## Question

I am patterning PMMA lines on gold and developing them in an isopropanol-based developer. The gold may be primed before the resist is spun on. I want to know whether the developer can creep under the lines.

How do I get the work of adhesion of the resist *under the developer* from dispersive and polar surface-energy components? What does its sign say about undercut, and what does the primer have to provide? A build-up in small problems with solutions would suit me best.

## Answer

Label the resist film $f$, the surface beneath it $s$, and the liquid developer $l$. If the gold is primed and the primer stays bound to it, $s$ means the primed surface, because the resist then separates from the primer.

**Conventions.** All energies are free energies per unit area at fixed temperature and pressure. The work $W$ is counted positive when separation costs energy. Each surface energy is split as $\gamma_i=\gamma_i^d+\gamma_i^p$, with $d$ for dispersive and $p$ for polar, and neither part is negative. An interfacial energy carries two subscripts, as in $\gamma_{fl}$.

### Problem 1: What does separation in a liquid cost?

A unit area of film lies on the substrate. The film is lifted off reversibly, and developer from a large bath fills the gap. The final gap is wide enough that its two faces do not interact. Find the work $W$.

**Solution.** Before separation the area holds one interface, with energy $\gamma_{fs}$. Afterwards it holds two, film–liquid and substrate–liquid. The bath supplies the liquid at its own chemical potential, so moving bulk liquid into the gap adds no term. Final minus initial energy is

$$W=\gamma_{fl}+\gamma_{sl}-\gamma_{fs}.$$

### Problem 2: What are the three interfacial energies?

Assume the geometric-mean rule: the work to separate phases $i$ and $j$ with nothing between them is

$$W_{ij}^{\rm dry}=2\sum_{k=d,p}\sqrt{\gamma_i^k\gamma_j^k}.$$

Express $\gamma_{ij}$ through the components.

**Solution.** Dry separation replaces one interface by two free surfaces, so $W_{ij}^{\rm dry}=\gamma_i+\gamma_j-\gamma_{ij}$. Solving for the interfacial energy gives

$$\gamma_{ij}=\sum_{k=d,p}\left(\gamma_i^k+\gamma_j^k-2\sqrt{\gamma_i^k\gamma_j^k}\right)
=\sum_{k=d,p}\left(\sqrt{\gamma_i^k}-\sqrt{\gamma_j^k}\right)^2 .$$

Within this rule an interfacial energy is never negative, and it vanishes when both components of the two phases match.

### Problem 3: What is the work of adhesion under the developer?

Combine the first two results. Then check the case in which the liquid is removed.

**Solution.** For each component, set

$$a_k=\sqrt{\gamma_f^k}-\sqrt{\gamma_l^k},\qquad b_k=\sqrt{\gamma_s^k}-\sqrt{\gamma_l^k}.$$

The difference between film and substrate is then $\sqrt{\gamma_f^k}-\sqrt{\gamma_s^k}=a_k-b_k$. Problem 1 becomes

$$W=\sum_{k=d,p}\left[a_k^2+b_k^2-(a_k-b_k)^2\right]=2\sum_{k=d,p}a_kb_k,$$

or, written out,

$$\boxed{W=2\sum_{k=d,p}\left(\sqrt{\gamma_f^k}-\sqrt{\gamma_l^k}\right)\left(\sqrt{\gamma_s^k}-\sqrt{\gamma_l^k}\right)}$$

Setting $\gamma_l^d=\gamma_l^p=0$ returns $W_{fs}^{\rm dry}=2\sum_k\sqrt{\gamma_f^k\gamma_s^k}$, as it must.

The dry work is a sum of non-negative terms. The wet work is not. A component contributes negatively when the liquid's value lies strictly between those of the film and the substrate, because the two brackets then have opposite signs.

### Problem 4: Why does the sign decide about undercut?

A long resist line of width $w$ touches developer on both sides. The liquid penetrates to a depth $x$ from each side. Assume that the elastic energy of the resist does not change, that gravity and pressure differences do no work, and that the resist neither swells nor dissolves. Find the free-energy change per unit length of line.

**Solution.** Per unit length, the separated area is $2x$. Hence

$$\Delta G'(x)=2xW,\qquad 0\le x\le \frac w2 .$$

The slope is $2W$ at every depth, which leaves three cases:

- If $W>0$, each advance of the liquid costs energy, and the attached line has the lowest energy.
- If $W=0$, the energy does not depend on the depth.
- If $W<0$, each advance lowers the energy. Undercut is spontaneous and, in this model, meets no barrier before the line is free.

Complete detachment, at $x=w/2$, changes the energy by $wW$ per unit length. The criterion gives the direction of the process. It gives no rate, since no time enters the derivation.

### Problem 5: Which developers can undercut a given pair?

Hold the film and the substrate fixed. Find all liquids with $W<0$, and the most negative value that $W$ can take.

**Solution.** Represent each phase by a point in a plane,

$$\mathbf u_i=\left(\sqrt{\gamma_i^d},\sqrt{\gamma_i^p}\right).$$

The boxed result is then a scalar product, $W=2(\mathbf u_f-\mathbf u_l)\cdot(\mathbf u_s-\mathbf u_l)$. Introduce the midpoint $\mathbf m=(\mathbf u_f+\mathbf u_s)/2$ and the half-difference $\mathbf r=(\mathbf u_f-\mathbf u_s)/2$. Since $\mathbf u_f=\mathbf m+\mathbf r$ and $\mathbf u_s=\mathbf m-\mathbf r$,

$$W=2\left(|\mathbf u_l-\mathbf m|^2-|\mathbf r|^2\right).$$

So $W<0$ exactly when the liquid's point lies inside the circle that has the film and substrate points as ends of a diameter.

The minimum is at $\mathbf u_l=\mathbf m$, which has non-negative coordinates and is therefore allowed by the model. There

$$W_{\min}=-2|\mathbf r|^2=-\frac{\gamma_{fs}}2 .$$

If the film and substrate have equal components, the circle shrinks to a point and no liquid gives $W<0$.

### Problem 6: How does the primer change the work?

The primer changes $\gamma_s^d$ and $\gamma_s^p$, while the film and developer stay the same. When does raising one of these components strengthen adhesion under the developer?

**Solution.** The work is linear in the square roots that belong to the primed surface:

$$\frac{\partial W}{\partial\sqrt{\gamma_s^k}}=2\left(\sqrt{\gamma_f^k}-\sqrt{\gamma_l^k}\right).$$

Raising component $k$ of the primed surface therefore increases $W$ if $\gamma_f^k>\gamma_l^k$ and decreases it if $\gamma_f^k<\gamma_l^k$. The dry work has the derivative $2\sqrt{\gamma_f^k}$, which is not negative. A change of primer can thus raise the dry work and lower the wet work.

### Problem 7: PMMA on gold in the isopropanol-based developer

Apply the result to a model of your stack. All surface-energy components here are assumed, so the conclusions belong to the model and not to measured PMMA, gold or developer.

| Phase | Assumed $\gamma^d$ (mJ/m²) | Assumed $\gamma^p$ (mJ/m²) |
|---|---:|---:|
| PMMA film | 36 | 4 |
| Isopropanol-based developer | 20 | 5 |
| Unprimed gold | 40 | 25 |
| Gold with primer A | 30 | 1 |
| Gold with primer B | 14 | 1 |

**(a)** Which of the three surfaces permits spontaneous undercut?

**Solution.** Insert the components into the boxed formula. In the next table, $W_d$ and $W_p$ are its dispersive and polar terms, each including the factor 2. All entries are in mJ/m².

| Surface | $W^{\rm dry}$ | $W_d$ | $W_p$ | $W=W_d+W_p$ |
|---|---:|---:|---:|---:|
| Unprimed gold | 95.9 | 5.66 | −1.30 | 4.36 |
| Primer A | 69.7 | 3.07 | 0.584 | 3.65 |
| Primer B | 48.9 | −2.23 | 0.584 | −1.65 |

The work is positive for unprimed gold and for primer A, so neither surface is undercut spontaneously. It is negative for primer B, so the model predicts spontaneous undercut there, although the dry work for primer B is positive.

The circle of Problem 5 confirms the last row. For primer B, $|\mathbf u_l-\mathbf m|^2$ is 0.701 mJ/m² and $|\mathbf r|^2$ is 1.53 mJ/m². The developer's point lies inside the circle, and twice the difference reproduces $W$.

For a line 200 nm wide on primer B, complete detachment changes the free energy by −3.30 × 10⁻¹⁰ J per metre of line. The negative sign means that energy is released.

**(b)** Keep the polar component of the two primers. How large must the dispersive component of the primed surface be to prevent spontaneous undercut?

**Solution.** Set $W=0$ and solve for the dispersive root:

$$\sqrt{\gamma_{s,*}^d}=\sqrt{\gamma_l^d}-\frac{\left(\sqrt{\gamma_f^p}-\sqrt{\gamma_l^p}\right)\left(\sqrt{\gamma_s^p}-\sqrt{\gamma_l^p}\right)}{\sqrt{\gamma_f^d}-\sqrt{\gamma_l^d}} .$$

The right-hand side is positive for the assumed values, so it may be squared. The threshold is $\gamma_{s,*}^d=$ 18.3 mJ/m².

Here $\gamma_f^d>\gamma_l^d$, so by Problem 6 the work rises with $\gamma_s^d$. Primed surfaces below the threshold have $W<0$, and those above it have $W>0$. Primer B lies below and primer A above, in agreement with part (a).

The polar component acts the other way, because $\gamma_f^p<\gamma_l^p$ in this model. For this film and developer, a primer strengthens wet adhesion by offering a larger dispersive component or a smaller polar one. Primer A lowers both components relative to unprimed gold. Its loss in the dispersive term exceeds its gain in the polar term, so it leaves the resist attached but with a smaller $W$ than on the unprimed metal.

How large a dispersive component does the surface need to keep the resist attached under the developer? The plot shows $W$ against $\gamma_s^d$ for the assumed film and developer, with $\gamma_s^p$ held at 1 mJ/m² for the primers and at 25 mJ/m² for unprimed gold. Both curves rise through zero, the more polar surface needs the larger $\gamma_s^d$ to get there, and of the three marked surfaces only primer B lies below zero.

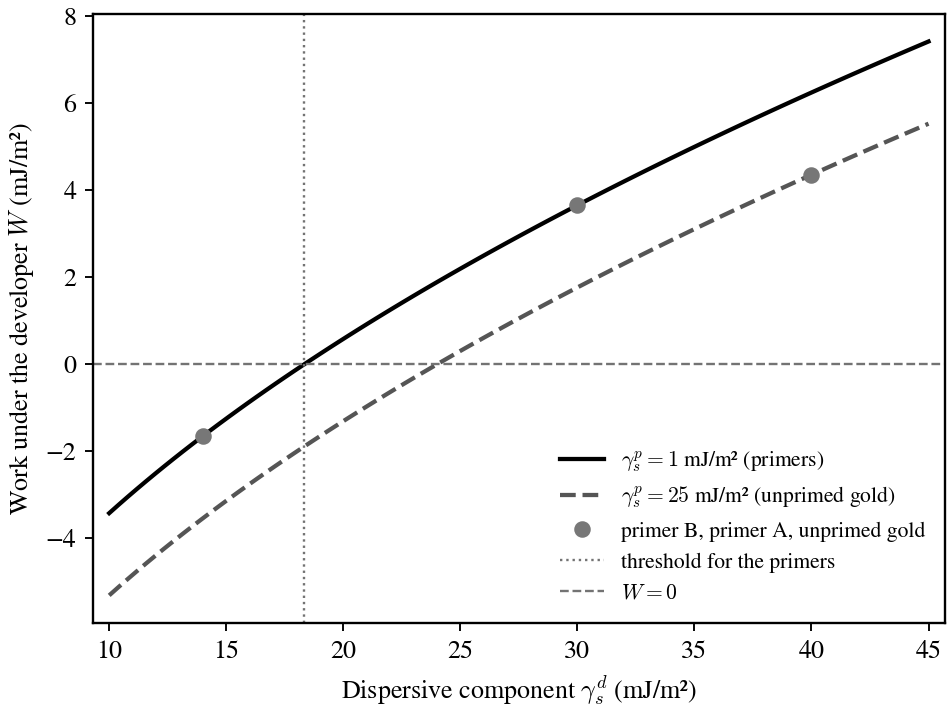

